# Solution key: CIS(D) for minimal-basis H₂, read backwards

## Problem (20 marks)

A hydrogen molecule is described by two real spatial orbitals, the occupied $g$ (even under inversion) and the virtual $u$ (odd), with a closed-shell Hartree–Fock reference $\Phi_0$. The table gives vertical excitation energies to the lowest singlet and triplet states. The values are made for the exercise and rounded to steps of $\delta=$ 0.01 eV, as printed output would be.

| State | CIS / eV | CIS(D) / eV |
|---|---|---|
| singlet | $y_1=$ 25.46 | $y_3=$ 25.84 |
| triplet | $y_2=$ 15.49 | $y_4=$ 15.86 |

The unknown parameters are the orbital gap $\Delta=\varepsilon_u-\varepsilon_g$, the Coulomb integral $J=(gg|uu)$ and the exchange integral $K=(gu|gu)$.

(a) Derive the CIS(D) correction and show how its disconnected part cancels. (6 marks)
(b) Evaluate it for both states, and for $N$ molecules at infinite separation. (5 marks)
(c) Infer $K$, $\Delta$ and $J$. (4 marks)
(d) Derive how the rounding errors carry through. (5 marks)

**Conventions.** Spin orbitals $i,j,k$ are occupied and $a,b,c$ virtual. Spatial integrals $(pq|rs)$ are in charge-cloud notation, and $\langle pq||rs\rangle=\langle pq|rs\rangle-\langle pq|sr\rangle$ with $\langle pq|rs\rangle=(pr|qs)$ over spin orbitals. In operator strings, an index letter stands for the annihilator of that spin orbital. The perturbation $V$ is the Hamiltonian minus the Fock operator.

## (a) The correction

The CIS state is $U_1\Phi_0$ with $U_1=\sum b_i^a\,a^\dagger i$ and $\sum (b_i^a)^2=1$. The first-order ground-state doubles are $T_2\Phi_0$, with

$$T_2=\tfrac14\sum t_{ij}^{ab}\,a^\dagger b^\dagger j i,\qquad t_{ij}^{ab}=-\frac{\langle ij||ab\rangle}{\varepsilon_a+\varepsilon_b-\varepsilon_i-\varepsilon_j},\qquad E_{\rm MP2}=\tfrac14\sum\langle ij||ab\rangle t_{ij}^{ab}.$$

**Doubles.** The CIS state couples to the double excitations through

$$u_{ij}^{ab}=\sum_c\left(\langle ab||cj\rangle b_i^c-\langle ab||ci\rangle b_j^c\right)+\sum_k\left(\langle ka||ij\rangle b_k^b-\langle kb||ij\rangle b_k^a\right).$$

With the excited-state energy $\omega_{\rm CIS}$ in the denominator, the first-order coefficient of a double is $-u_{ij}^{ab}/(\varepsilon_a+\varepsilon_b-\varepsilon_i-\varepsilon_j-\omega_{\rm CIS})$. Multiplying by $u_{ij}^{ab}$ and summing over distinct doubles gives the first correction term below; the factor $\tfrac14$ removes the repeated counting of index pairs.

**Triples.** CIS(D) takes the triples in factorised form, $T_2U_1\Phi_0$. To return from a triple to a single, $V$ must lower the excitation rank by two, which is done by $\tfrac14\sum\langle jk||bc\rangle\,j^\dagger k^\dagger c\,b$. There are two kinds of contraction:

- All four indices meet $T_2$. This disconnected part gives $E_{\rm MP2}\,U_1\Phi_0$.
- One particle, one hole, or one of each meets $U_1$, and the remaining indices meet $T_2$. These connected parts give

$$v_i^a=\tfrac12\sum_{jkbc}\langle jk||bc\rangle\left(b_i^b t_{jk}^{ca}+b_j^a t_{ik}^{cb}+2\,b_j^b t_{ik}^{ac}\right).$$

Hence

$$\langle U_1\Phi_0|V|T_2U_1\Phi_0\rangle=E_{\rm MP2}+\sum b_i^a v_i^a .$$

An excitation energy is a difference from the ground state, so $E_{\rm MP2}$ is subtracted and the disconnected part cancels:

$$\boxed{\;\omega=\omega_{\rm CIS}-\tfrac14\sum\frac{(u_{ij}^{ab})^2}{\varepsilon_a+\varepsilon_b-\varepsilon_i-\varepsilon_j-\omega_{\rm CIS}}+\sum b_i^a v_i^a\;}$$

**Cost.** The sums for $u$ run over at most five indices. In $v$, the first two terms are formed through $\sum_{jkc}\langle jk||bc\rangle t_{jk}^{ca}$ and $\sum_{kbc}\langle jk||bc\rangle t_{ik}^{cb}$, with five indices each. The third goes through $\sum_{jb}\langle jk||bc\rangle b_j^b$, with four. Transforming the integrals one index at a time also takes five-index loops. With occupied and virtual spaces growing in proportion to system size, the cost per state grows as the fifth power.

*Marks: doubles 2, contractions 2, cancellation 1, cost 1.*

## (b) Minimal-basis H₂

**CIS.** In the basis of the two spin-conserving excitations, the CIS matrix has diagonal elements $\Delta-J+K$ and off-diagonal elements $K$. Its eigenvalues are

$$\omega_S=(\Delta-J+K)+K,\qquad \omega_T=(\Delta-J+K)-K=\Delta-J .$$

The singlet has $b_g^u=b_{\bar g}^{\bar u}=1/\sqrt2$, where a bar marks $\beta$ spin; the triplet has opposite signs.

**Doubles term.** Every integral in $u_{g\bar g}^{u\bar u}$ holds three orbitals of one parity and one of the other, so it vanishes by inversion. With $2\Delta\neq\omega_{\rm CIS}$ the doubles term is zero.

**Connected term.** Number the occupied spin orbitals $g,\bar g$ as 1, 2 and the virtual ones $u,\bar u$ as 1, 2. Let $\epsilon$ be the antisymmetric symbol with $\epsilon_{12}=1$. Then

$$\langle jk||bc\rangle=K\,\epsilon_{jk}\epsilon_{bc},\qquad t_{jk}^{bc}=-\frac{K}{2\Delta}\,\epsilon_{jk}\epsilon_{bc},\qquad E_{\rm MP2}=-\frac{K^2}{2\Delta}.$$

From $\sum_k\epsilon_{ik}\epsilon_{jk}=\delta_{ij}$, the three terms of $v_i^a$ are $-E_{\rm MP2}b_i^a$, $-E_{\rm MP2}b_i^a$ and $+E_{\rm MP2}b_i^a$. Their sum is $v_i^a=-E_{\rm MP2}b_i^a$, so both states move up by the same shift:

$$s=\omega-\omega_{\rm CIS}=-E_{\rm MP2}=\frac{K^2}{2\Delta}.$$

**Check.** Two electrons cannot be triply excited, so $T_2U_1\Phi_0=0$. The relation in (a) then reads $0=E_{\rm MP2}+\sum b_i^av_i^a$, which gives the same shift.

**$N$ molecules.** Write the CIS state as $\sum_M c_M|M\rangle$, with molecule $M$ excited and $\sum_M c_M^2=1$. At infinite separation $V$ is a sum of one-molecule terms.

- The doubles term stays zero. On the excited molecule, inversion forbids the coupling; on any other, Brillouin's theorem forbids a single excitation out of $\Phi_0$.
- $T_2$ acts on the $N-1$ unexcited molecules and gives zero on the excited one. With $E_{\rm MP2}$ now the value for one molecule, the triples contribute $(N-1)E_{\rm MP2}$.

Subtracting the ground-state correction $N E_{\rm MP2}$ leaves

$$(N-1)E_{\rm MP2}-N E_{\rm MP2}=-E_{\rm MP2}=s .$$

The excitation energy does not depend on $N$: it is intensive.

*Marks: CIS energies 1, doubles term 1, shift 2, $N$ molecules 1.*

## (c) Inference

The two CIS values fix $K$ and the difference $\Delta-J$, but not $\Delta$ and $J$ separately. The CIS(D) shift separates them. The integrals $(gg|gg)$ and $(uu|uu)$ do not appear at fixed $\Delta,J,K$, so these data cannot determine them.

Four data depend on three parameters. With the splitting $d=\omega_S-\omega_T$, which is twice $K$, and the mean $m$ of the four energies, the model is linear in $m,d,s$:

$$y_{1,2}=m\pm\tfrac d2-\tfrac s2,\qquad y_{3,4}=m\pm\tfrac d2+\tfrac s2 .$$

The three coefficient columns are mutually orthogonal, so least squares with equal weights gives

$$m=\frac{y_1+y_2+y_3+y_4}{4},\quad d=\frac{y_1-y_2+y_3-y_4}{2},\quad s=\frac{y_3+y_4-y_1-y_2}{2}.$$

The data yield $m=$ 20.6625 eV, $d=$ 9.975 eV and $s=$ 0.375 eV.

**Consistency.** The model requires $y_3-y_1=y_4-y_2$. The data differ from this by 0.010 eV. Four rounding errors of at most $\delta/2$ each allow up to $2\delta$, so the data are compatible with the model.

Inverting the relations of (b),

$$K=\frac d2,\qquad \Delta=\frac{K^2}{2s}=\frac{d^2}{8s},\qquad J=\Delta-\omega_T=\Delta-m+\frac d2+\frac s2 ,$$

which gives

- $K=$ 4.987 eV
- $\Delta=$ 33.17 eV
- $J=$ 17.68 eV

*Marks: estimators 2, consistency 1, parameters 1.*

## (d) Errors

**Standard errors.** Take the four rounding errors as independent and uniform on $[-\delta/2,\delta/2]$. Each has variance $\sigma^2=\delta^2/12$, so $\sigma=$ 0.0029 eV. The estimates of $m,d,s$ are uncorrelated, with variances $\sigma^2/4$, $\sigma^2$ and $\sigma^2$. To first order in the errors,

$$\sigma_K=\frac\sigma2,\qquad \sigma_\Delta=\sigma\sqrt{\left(\frac{2\Delta}{d}\right)^2+\left(\frac{\Delta}{s}\right)^2},$$

$$\sigma_J=\sigma\sqrt{\left(\frac{2\Delta}{d}+\frac12\right)^2+\left(\frac{\Delta}{s}-\frac12\right)^2+\frac14}.$$

| Parameter | Value / eV | Standard error / eV |
|---|---|---|
| $K$ | 4.987 | 0.0014 |
| $\Delta$ | 33.17 | 0.26 |
| $J$ | 17.68 | 0.25 |

The shift $s$ supplies 99.4 % of the variance of $\Delta$: an error in $s$ is multiplied by $\Delta/s=$ 88.4.

The errors of $\Delta$ and $J$ are strongly correlated. Their difference $\Delta-J=m-d/2-s/2$ has standard error $\tfrac{\sqrt3}{2}\sigma=$ 0.0025 eV, less than a tenth of $\sigma_\Delta$.

**Strict bounds.** Let $x$ and $y$ be the deviations of the true $d$ and $s$ from their estimates. Each of the combinations $x+y$ and $x-y$ contains two rounding errors, so $|x|+|y|\le\delta$. The function $d^2/(8s)$ rises with $d$ and falls with $s$. Its extremes therefore lie on the edges of this region where $x$ and $y$ have opposite signs.

On the upper edge, $x=\tau$ and $y=-(\delta-\tau)$ with $0\le\tau\le\delta$. The logarithmic derivative in $\tau$ is $2/(d+\tau)-1/(s-\delta+\tau)$, which is negative when $2(s+\delta)<d$ and $s>\delta$. On the lower edge, $x=-\tau$ and $y=\delta-\tau$. The derivative is $-2/(d-\tau)+1/(s+\delta-\tau)$, which is positive under the same conditions. The data satisfy both conditions, so each extreme is at $\tau=0$:

$$\frac{d^2}{8(s+\delta)}\le\Delta\le\frac{d^2}{8(s-\delta)} .$$

Thus $\Delta$ lies between 32.31 eV and 34.08 eV. Since $|x|\le\delta$, $K$ lies within $\delta/2$ of its estimate.

The curves of $\Delta$ and $J$ fall steeply and almost in parallel as the shift $s$ grows. They show the values inferred from the relations in (c), with $d=$ 9.975 eV and $m=$ 20.6625 eV held fixed. The vertical lines lie $\delta$ below and above the estimate of $s$, and the $\Delta$ curve meets them at its strict bounds.

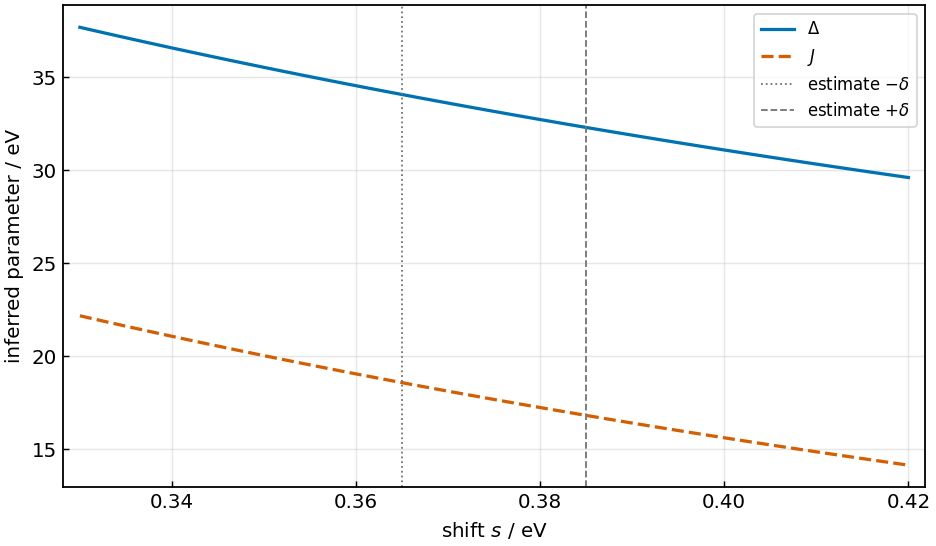

**Check against the source.** The data were generated with $\Delta=$ 33.42 eV, $K=$ 4.987 eV and $J=$ 17.93 eV. All three inferred values lie within one standard error of these, and the source value of $\Delta$ lies inside the strict bounds.

*Marks: variances 1, propagation 2, correlation 1, bounds 1.*